# Which mass correction can you neglect?

An electron bound in a harmonic well is coupled to the quantized radiation field, with photon energies up to a cutoff $\Lambda$. Its ground level rises by a small amount $L$, the Bethe shift. The field also increases the electron's mass by $\delta m$, and this changes the level energy too: by $M$ in first order, and by a further part proportional to $\delta m^2$.

The maps compare both mass effects with $L$, using a nonrelativistic dipole model. $K$ is the mean excitation energy, which in this well equals the level spacing.

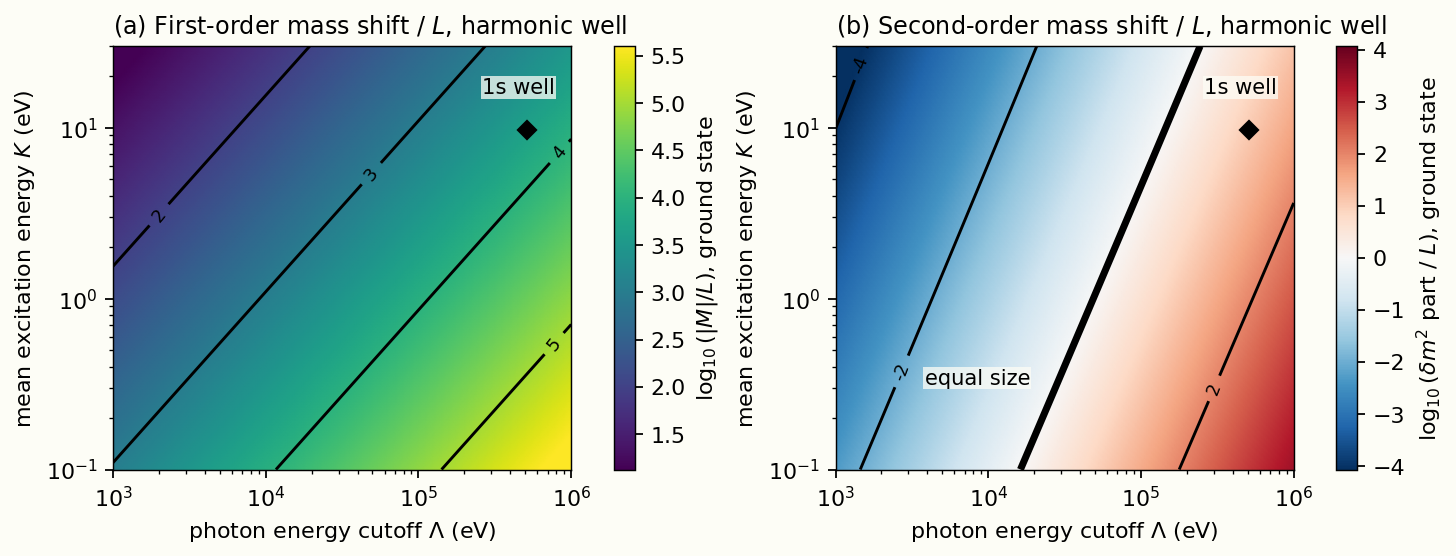

## Question

Take a well with $K = 10$ eV. Choose the cutoff at which the $\delta m^2$ part is 1% of $L$. How large is $|M|$ there?

- **A.** About $0.01\,L$
- **B.** About $L$
- **C.** About $200\,L$
- **D.** About $5000\,L$

## Answer: C

In panel (b), follow the contour marked −2 to the height $K = 10$ eV. It gives $\Lambda \approx 1.2\times10^4$ eV. The same point in panel (a) lies between the contours 2 and 3, closer to 2.

The mass change itself provides a check. In this model $\delta m/m = 0.0031\,\Lambda/mc^2$, which is $7.3\times10^{-5}$ at this cutoff. A harmonic level scales as $m^{-1/2}$, so the second-order part is $\tfrac34\,\delta m/m = 5.5\times10^{-5}$ of the first. If that part equals $0.01\,L$, then $|M| \approx 0.01\,L/(5.5\times10^{-5}) \approx 180\,L$.

So one mass term is negligible while the other still buries the Bethe shift. To expose $L$ to 1% by subtracting $M$, you would need $M$ itself to about one part in 18,000. Using the observed mass from the start avoids the subtraction.

**Why the others fail**

- **A** assumes that the two mass effects fade together. They differ by a factor of order $\delta m/m$, which is tiny here.
- **B** would need a contour labelled 0 in panel (a). There is none: even in the darkest corner $|M|$ is about ten times $L$. The "equal size" line in panel (b) concerns the $\delta m^2$ part alone.
- **D** fits the black diamond, at nearly the same $K$ but with $\Lambda = mc^2$. Its colour in panel (b) shows that the $\delta m^2$ part is no longer small there: it exceeds $L$, and subtracting $M$ alone would leave $L$ hidden.

The cutoff is a parameter of the model, so the boundary in panel (b) tells you when a subtraction works in this calculation. It doesn't mark a change in the atom.